# Cutoff rescaling of the Coulomb pseudopotential

In a mean-field model of superconductivity, high-energy electron states can be removed without changing the critical temperature $T_c$, provided the repulsion is adjusted. Repeated scattering through these states reduces the amplitude for two paired electrons to meet, so the smaller model needs a weaker contact repulsion. Lowering the cutoff from $\Lambda_0$ to $\Lambda$ changes the dimensionless repulsion $\mu$ according to

$$\frac{1}{\mu(\Lambda)}=\frac{1}{\mu(\Lambda_0)}+\ln\frac{\Lambda_0}{\Lambda}.$$

The example uses round model values: $\mu=0.6$ at $\Lambda_0=5000$ meV, and a phonon attraction $\lambda=0.4$ acting only below $\omega_D=25$ meV. Temperatures are given as energies ($k_B=1$).

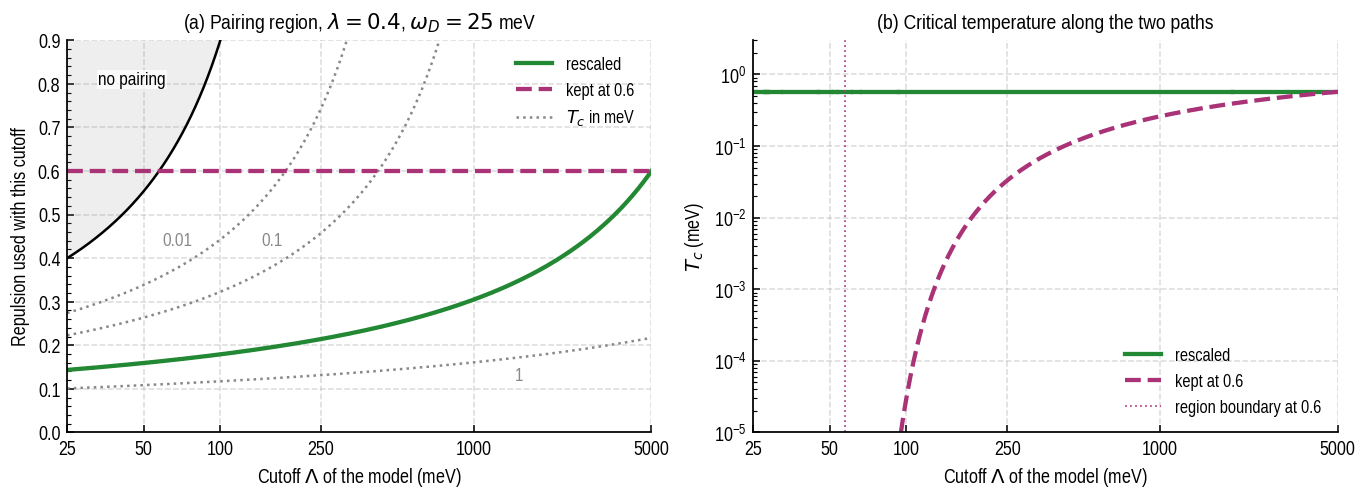

## Choosing the cutoff

The green path in panel (a) runs between the dotted contours without crossing any: it is itself a line of constant $T_c$. At 1000 meV the rule gives $1/(1/0.6+\ln 5)\approx0.31$, as drawn. At the left edge, only the phonon shell remains. The green height there is the pseudopotential $\mu^*$, which sets

$$T_c\approx1.13\,\omega_D\,e^{-1/(\lambda-\mu^*)}.$$

Inserting the height read from (a) reproduces the level of the green line in (b), to reading accuracy. Pairing thus survives although $\mu>\lambda$ at the original cutoff.

## Keeping the repulsion fixed

On the dashed path, the cutoff is lowered but $\mu$ is not. Each removed shell takes its screening effect with it, and by 250 meV $T_c$ has fallen more than tenfold. Pairing ends where the dashed line meets the black boundary in (a), at

$$\Lambda=\omega_D\,e^{1/\lambda-1/\mu}=25\,e^{0.833}\approx58\ \text{meV}.$$

In (b), the dashed curve leaves the frame well to the right of this limit. Between the two points the model still pairs, but the net attraction in the exponent's denominator is approaching zero, making $T_c$ exponentially small.

A quoted repulsion therefore specifies a model only together with its cutoff. The rule assumes a static repulsion, a constant density of states and $T_c\ll\omega_D$.